# Time to salt-film onset on a soluble anode

The line under comment reads: at constant current density $i$ in a stagnant, well-supported bath, the metal-ion concentration at a dissolving anode reaches saturation at

$$t_s=\pi D\left[\frac{nF\,(C_{\rm sat}-C_b)}{2i}\right]^2 .$$

**Conventions.** The anode is a plane at $x=0$ and the bath fills $x>0$. The current density $i$ is positive when positive charge enters the bath. $C(x,t)$ is the metal-ion concentration in moles per volume, $C_b$ its initial uniform value, $C_{\rm sat}>C_b$ its saturation value and $\Delta C=C_{\rm sat}-C_b$. $F$ is the Faraday constant.

**Premises.** All current dissolves metal by $\mathrm{M}\to\mathrm{M}^{n+}+n\,e^-$. The diffusion coefficient $D$ is constant, there is no convection, and the recession of the anode surface is neglected. "Well-supported" means that migration carries none of the metal-ion flux. The other bath components are held fixed, so that the solubility condition reduces to one number, $C_{\rm sat}$. Salt precipitates as soon as that number is reached.

## 1. Beside "constant current density"

**Problem.** What does a constant current fix at the anode: the concentration or its slope? Find the equation and the boundary conditions obeyed by the metal-ion flux $N(x,t)$.

**Solution.** One mole of dissolving metal passes the charge $nF$. The ions therefore enter the bath at the rate

$$N(0,t)=\frac{i}{nF}\equiv J_0 .$$

Without migration and convection, Fick's law gives $N=-D\,\partial C/\partial x$ everywhere in the bath. Hence

$$\left.\frac{\partial C}{\partial x}\right|_{x=0}=-\frac{i}{nFD}.$$

The current fixes the slope. The surface concentration is left free, and it has to be found from the solution. The minus sign says that ions pile up against the anode.

Conservation of ions reads $\partial C/\partial t=-\partial N/\partial x$. Differentiate Fick's law with respect to time and insert this:

$$\frac{\partial N}{\partial t}=-D\,\frac{\partial}{\partial x}\frac{\partial C}{\partial t}=D\,\frac{\partial^2 N}{\partial x^2}.$$

The flux obeys the same diffusion equation as the concentration, but with simpler data: $N=J_0$ at $x=0$, $N=0$ at $t=0$ for $x>0$, and $N\to0$ as $x\to\infty$. A problem with a prescribed slope has become one with a prescribed value.

## 2. Beside "the surface concentration"

**Problem.** Solve for the flux, recover the concentration from it, and locate the origin of the factor $2/\sqrt{\pi}$ in the surface value.

**Solution.** The data for $N$ contain no length. Try $N=J_0\,g(\eta)$ with $\eta=x/(2\sqrt{Dt})$. Then

$$\frac{\partial N}{\partial t}=-\frac{\eta}{2t}J_0g',\qquad D\frac{\partial^2N}{\partial x^2}=\frac{1}{4t}J_0g'',$$

so $g''=-2\eta g'$. One integration gives $g'\propto e^{-\eta^2}$. The conditions $g(0)=1$ and $g(\infty)=0$ then select

$$N=J_0\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

The condition at infinity also covers the initial condition, because $\eta\to\infty$ when $t\to0$ at fixed $x>0$.

Since $\partial C/\partial x=-N/D$ and $C\to C_b$ far from the anode,

$$C(x,t)-C_b=\frac1D\int_x^\infty N\,dx' .$$

Integration by parts gives the profile

$$C-C_b=J_0\left[2\sqrt{\frac{t}{\pi D}}\;e^{-x^2/(4Dt)}-\frac{x}{D}\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right)\right].$$

At the surface the integral needed is

$$\int_0^\infty\mathrm{erfc}\,\eta\,d\eta=\frac{2}{\sqrt\pi}\int_0^\infty s\,e^{-s^2}ds=\frac1{\sqrt\pi},$$

where the order of integration has been exchanged. With $dx=2\sqrt{Dt}\,d\eta$ this yields

$$C(0,t)=C_b+\frac{2i}{nF}\sqrt{\frac{t}{\pi D}} .$$

The 2 comes from the scale $2\sqrt{Dt}$, and the $1/\sqrt\pi$ from the area under the complementary error function.

A balance checks the profile. Its integral over all $x>0$ must equal the amount dissolved per unit area, $J_0t$, and it does.

## 3. Beside "reaches saturation at"

**Problem.** Show that saturation is reached first at the anode surface, and once. Derive $t_s$, the charge passed by then, and the relation to the depletion time of a cathode.

**Solution.** At any $t>0$ the flux $N$ is positive, so $\partial C/\partial x<0$ and the largest concentration sits at $x=0$. There $C$ grows as $\sqrt t$, which is strictly increasing, so it crosses $C_{\rm sat}$ once. Setting $C(0,t_s)=C_{\rm sat}$ gives

$$\sqrt{t_s}=\frac{nF\,\Delta C}{2i}\sqrt{\pi D},\qquad t_s=\pi D\left[\frac{nF\,\Delta C}{2i}\right]^2 .$$

The charge per area passed by then is

$$q_s=i\,t_s=\frac{\pi D\,(nF\,\Delta C)^2}{4i}.$$

Doubling the current quarters the time and halves the charge. Onset therefore does not occur at a fixed dissolved amount. The quantity that stays fixed is $i\sqrt{t_s}$.

A slab estimate shows what the factor $\pi/4$ does. Spread the dissolved amount $J_0t$ evenly over a depth $\sqrt{Dt}$. The excess is then $J_0\sqrt{t/D}$, and it reaches $\Delta C$ at $D(nF\Delta C/i)^2$. The solved profile has its maximum at the wall and gets there in $\pi/4$ of that time.

For a cathode the sign of $J_0$ is reversed, and the surface concentration falls from $C_b$ to zero. The same algebra holds with $\Delta C$ replaced by $C_b$, which gives Sand's time. With equal $i$ and $D$ at both electrodes, the anode reaches saturation before the cathode reaches depletion if $C_{\rm sat}-C_b<C_b$, that is, if $C_b>C_{\rm sat}/2$.

## 4. Beside "well-supported"

**Problem.** Remove the supporting electrolyte. Let the bath hold one salt, with cations of charge number $n$ and anions of charge number $-n$, both at concentration $c$. How does the time change at equal $\Delta C$?

**Solution.** Use the Nernst–Planck equations of an ideal dilute solution, with constant diffusion coefficients $D_+$ and $D_-$. With the scaled potential $\psi=nF\phi/(RT)$ and primes for $\partial/\partial x$,

$$N_+=-D_+(c'+c\psi'),\qquad N_-=-D_-(c'-c\psi').$$

The current condition $N_+-N_-=i/(nF)$ fixes the field:

$$c\psi'=-\frac{i/(nF)+(D_+-D_-)\,c'}{D_++D_-}.$$

Insert this into $N_+$:

$$N_+=t_+\frac{i}{nF}-D_b\,c',\qquad t_+=\frac{D_+}{D_++D_-},\qquad D_b=\frac{2D_+D_-}{D_++D_-}.$$

Both ions have the same concentration, so the difference of their conservation equations makes $i$ uniform in $x$. The term with $t_+$ then drops out of $\partial N_+/\partial x$, and $c$ obeys the diffusion equation with coefficient $D_b$.

The term with $t_+$ survives in the boundary condition. At the anode $N_+=i/(nF)$, hence

$$-D_b\,c'(0,t)=(1-t_+)\frac{i}{nF}.$$

The term with $t_+$ supplies the fraction $t_+$ of the cation flux at the anode, and the term $-D_b\,c'$ has to supply the rest. This is the earlier problem with $D\to D_b$ and $i\to(1-t_+)i$:

$$t_b=\pi D_b\left[\frac{nF\,\Delta C}{2i(1-t_+)}\right]^2 .$$

In the well-supported bath the coefficient is that of the metal ion itself, $D=D_+$. With $1-t_+=D_-/(D_++D_-)$ the ratio becomes

$$\frac{t_b}{t_s}=2\left(1+\frac{D_+}{D_-}\right).$$

The ratio exceeds 2 for any pair of positive diffusion coefficients. Two effects are at work, and correcting the current for $t_+$ while keeping $D_+$ would miss the change of coefficient.

## 5. Beside "stagnant"

**Problem.** The formula returns a finite time for any current, however small. Test this against a stagnant layer of finite thickness $\delta$, at whose outer edge $C$ is held at $C_b$.

**Solution.** The steady excess in the layer is linear, $J_0(\delta-x)/D$. Let $w$ be this steady excess minus the actual one. It obeys the diffusion equation with $w'(0,t)=0$, $w(\delta,t)=0$ and $w(x,0)=J_0(\delta-x)/D$. Expand it in $\cos\lambda_kx$ with $\lambda_k=(k+\tfrac12)\pi/\delta$ and $k=0,1,2,\dots$ The coefficients are

$$\frac{2J_0}{D\delta}\int_0^\delta(\delta-x)\cos\lambda_kx\,dx=\frac{2J_0}{D\delta\lambda_k^2},$$

because $\cos\lambda_k\delta=0$. Each mode decays as $e^{-\lambda_k^2Dt}$, so at the surface

$$C(0,t)-C_b=\frac{i\delta}{nFD}\left[1-\sum_{k=0}^\infty\frac{8}{(2k+1)^2\pi^2}\,e^{-(2k+1)^2\pi^2Dt/(4\delta^2)}\right].$$

All terms of the sum are positive and decreasing in time. The bracket rises towards 1 and stays below it. Saturation is therefore reached in finite time if and only if

$$i>i_\delta=\frac{nFD\,\Delta C}{\delta}.$$

At $i=i_\delta$ the formula for infinite depth returns $\pi\delta^2/(4D)$, whereas the finite layer never saturates. The absence of a threshold in $t_s$ is thus a consequence of the infinite depth.

## 6. Beside "nearly saturated"

**Problem.** A copper anode dissolves as $\mathrm{Cu}\to\mathrm{Cu}^{2+}+2e^-$ in a cold copper sulfate bath with $C_b=$ 850 mol/m³, at $i=$ 100 A/m². The stagnant layer is 0.2 mm thick. Model the bath with the assumed values $D=$ 4 × 10⁻¹⁰ m²/s and $C_{\rm sat}=$ 900 mol/m³. Find the time to onset, check the depth of the layer, and examine the premises on support and supersaturation.

**Solution.** Temperature has no separate place in the formula. The cold bath is represented by the assumed $D$ and $C_{\rm sat}$, and the times below are those of the model. The margin to saturation is $\Delta C=$ 50 mol/m³, and with $n=2$

$$t_s=\pi D\left[\frac{2F\,\Delta C}{2i}\right]^2$$

gives $t_s=$ 2.92 s. The charge passed by then is 292 C/m².

*Depth.* The threshold current density of the layer is $i_\delta=$ 19.3 A/m², which lies below the applied one, so saturation is reached. At $t_s$ the diffusion length $\sqrt{Dt_s}$ is 0.0342 mm. The series of note 5, evaluated at $t_s$, gives a surface excess of 50.000 mol/m³. This agrees with $\Delta C$, so the formula for infinite depth may be used here.

Which constant current density brings the anode surface to saturation at a chosen time $t$? The plot gives it for the layer of 0.2 mm and for infinite depth, both with $n=2$, $D=$ 4 × 10⁻¹⁰ m²/s and $\Delta C=$ 50 mol/m³. The curves coincide at short times, but at long times the one for the layer levels off at $i_\delta$, while the one for infinite depth keeps falling.

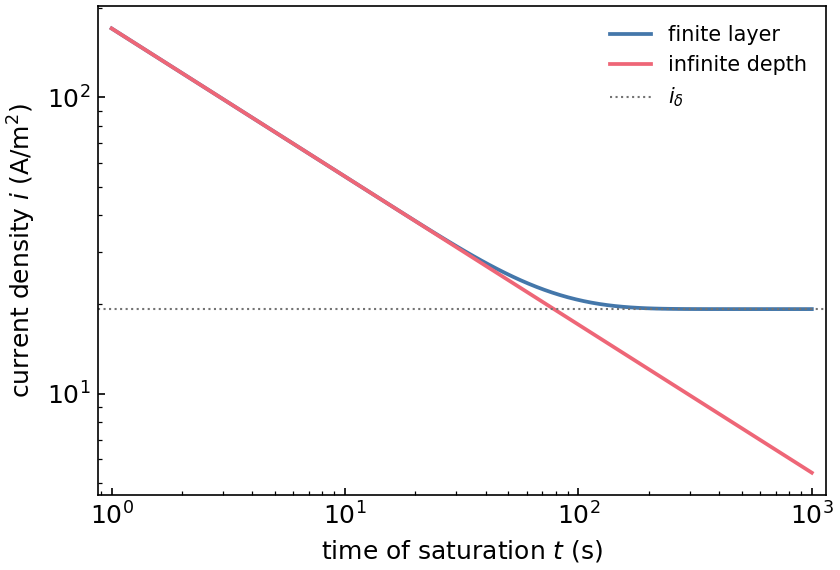

*Support.* The value of $t_s$ rests on the premise that migration carries no copper. For the opposite premise, a bath of copper sulfate alone, take an assumed anion coefficient $D_-=$ 6 × 10⁻¹⁰ m²/s and keep $D_+=D$ and $\Delta C$. The ratio of note 4 is 3.33, and the onset moves to 9.75 s.

*Solubility.* Near saturation, $\Delta C$ is a small difference between two larger numbers. At fixed $C_b$,

$$\frac{C_{\rm sat}}{t_s}\frac{\partial t_s}{\partial C_{\rm sat}}=\frac{2C_{\rm sat}}{C_{\rm sat}-C_b},$$

which equals 36 here. Raising $C_{\rm sat}$ by 1 % lengthens the time by 39.2 %. This is more than the linear estimate, because $t_s$ is quadratic in $\Delta C$.

*Supersaturation.* Suppose that precipitation waits until the surface reaches $S\,C_{\rm sat}$ with $S>1$. The surface law of note 2 still holds up to that moment, so

$$t_S=t_s\left[\frac{S\,C_{\rm sat}-C_b}{C_{\rm sat}-C_b}\right]^2 .$$

For an assumed $S=$ 1.05 the onset moves from 2.92 s to 10.6 s. Under the stated transport premises, $t_s$ is thus the earliest time at which a salt film can precipitate, and it equals the onset time when $S=1$.